Free-energy penalty of an off-period lamella

Question. A PS-b-PMMA film forms lamellae on a guide whose pitch is 5 % larger than the equilibrium period D₀. Each pitch holds one period. Using a chain of three sites and two springs, find the free-energy penalty per chain and compare it with F₀e², where e = (D − D₀)/D₀ and F₀ is the free energy per chain at D₀.

Model (2 marks)

The sites are the free end of block A, the A–B junction and the free end of block B. The junction lies on a sharp interface, and each free end lies on the mid-plane of its domain. The blocks are Gaussian, with equal segment length b and equal segment volume v. They contain fN and (1 − f)N segments. The melt is incompressible, and the interfacial tension γ does not depend on D. Free-energy terms independent of D are set to zero.

Part 1. Free energy (3 marks)

Along the layer normal, a Gaussian block of n segments stretched to z costs 3kTz²/(2nb²), where k is the Boltzmann constant. Incompressibility fixes the two extensions at fD/2 and (1 − f)D/2. The sum of the two spring energies is

F_stretch = (3kT/8Nb²) [f + (1 − f)] D² = 3kTD²/(8Nb²).

The composition f cancels. One period contains two interfaces, so a chain occupies the volume Nv = ΣD/2, where Σ is its interfacial area. Hence

F_int = γΣ = 2γNv/D.

Part 2. Equilibrium (2 marks)

Setting dF/dD = 0 gives

D₀³ = 8γN²vb²/(3kT).

At this period F_int = 2F_stretch, so F₀ = 9kTD₀²/(8Nb²) and

F/F₀ = (1/3)(D/D₀)² + (2/3)(D₀/D).

Part 3. Penalty (2 marks)

Insert D = (1 + e)D₀ and subtract F₀:

ΔF = F₀ e² (3 + e) / [3(1 + e)].

The terms linear in e cancel between stretching and interface. For small e,

ΔF = F₀e² − (2/3)F₀e³ + …,

so F₀e² is the leading term.

Part 4. Numbers (3 marks)

The temperature is T = 500 K. The assumed model parameters are N = 1000, b = 0.7 nm, v = 0.15 nm³ and γ = 0.002 J/m². The results below belong to this model.

Equilibrium period: D₀ = 38.4 nm
Imposed period: D = 40.4 nm
Equilibrium free energy: F₀ = 3.39 kT per chain
Change in stretching energy: 0.11589 kT
Change in interfacial energy: -0.10768 kT
Full penalty: ΔF = 0.00821 kT per chain
Quadratic estimate: F₀e² = 0.00848 kT per chain

Comparison (2 marks)

The quadratic estimate exceeds the full penalty by the fraction 2e/(3 + e), here 3.28 %. This fraction depends on e alone, so the assumed parameters do not affect it. For a pitch too small by the same percentage, e changes sign and the full penalty becomes 0.00878 kT. In this model, compression therefore costs more than an equal extension, and F₀e² lies between the two.

How closely does F₀e² follow the full penalty as the mismatch grows in either direction? The plot shows both against e, with T, N, b, v and γ held at the values of Part 4. The curves merge near e = 0 and separate as the mismatch grows, the full penalty lying above F₀e² in compression (e < 0) and below it in extension (e > 0).

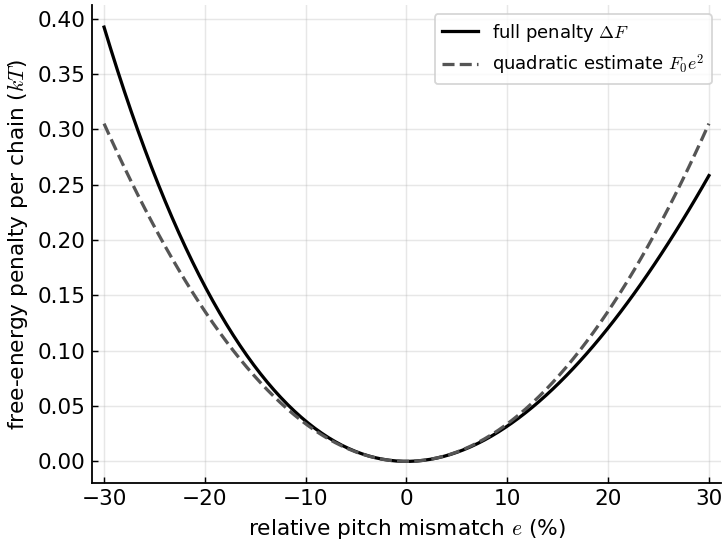

